# Oral examination: the length of a hidden edge

**Examiner:** This is a point-ion model of polar hafnia, Pca2$_1$, with an orthorhombic cell and displacements chosen as round numbers. Hf and the other oxygens, O2, move identically on both routes; only the O1 routes differ. We look along $b$, so that edge is invisible. Can you find its length?

**Student:** Perhaps from the polarization, since it is a dipole per volume and the volume contains $b$. I'd compare the two routes, so that everything they share cancels.

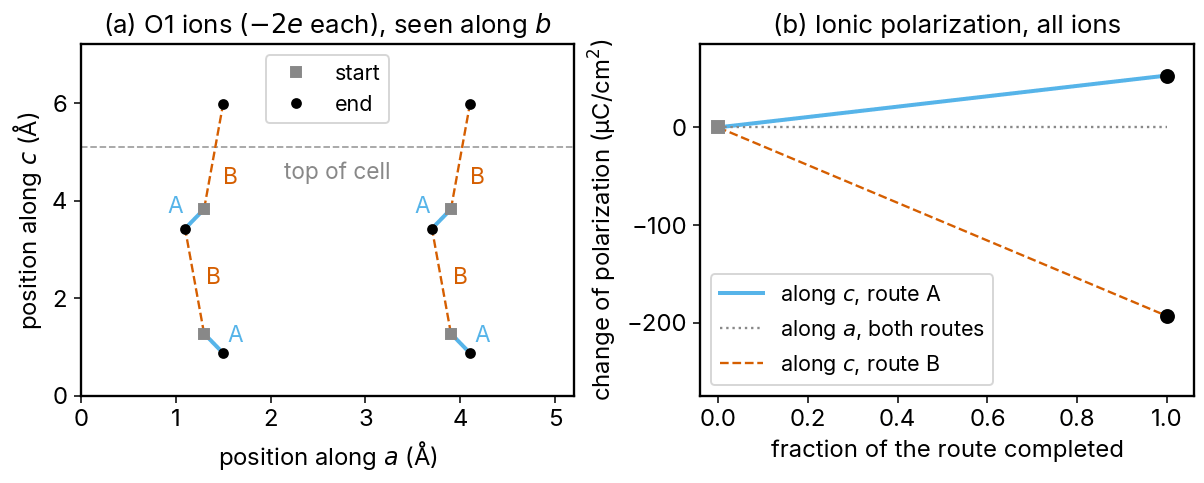

**Examiner:** What remains after the cancellation?

**Student:** Four O1 ions, $-2e$ each. Route B carries each of them one full cell edge $c$ higher than route A does. The dipoles differ by $8ec$.

**Examiner:** Start at the lower left square in (a). Where does each route leave that ion?

**Student:** A leaves it at the circle just below 1 Å, B at the one near 3.4 Å. That is half of $c$, not all of it. The upper ions also gain $c/2$, so the difference is $4ec$. Dividing by the volume $abc$ removes $c$:

$$
|\Delta P|=\frac{4e}{ab},\qquad b=\frac{4e}{a\,|\Delta P|}.
$$

**Examiner:** And the two quantities on the right?

**Student:** Squares in one row are half a cell apart, which gives $a\approx5.2$ Å. $|\Delta P|$ is the vertical distance between the black circles in (b). With $1\ e/\text{Å}^2=1602\ \mu\text{C/cm}^2$, I get $b\approx5$ Å.

**Examiner:** Suppose the O1 ions moved further down on route A, and route B ended in that same new crystal. Would your $b$ change?

**Student:** No. Both circles in (b) would rise by the same amount. Their distance counts charge passed from site to site: four polarization quanta $ec/V$, where $V$ is the cell volume. The displacement sets where the circles lie; the cell's cross-section $ab$ sets how far apart they are.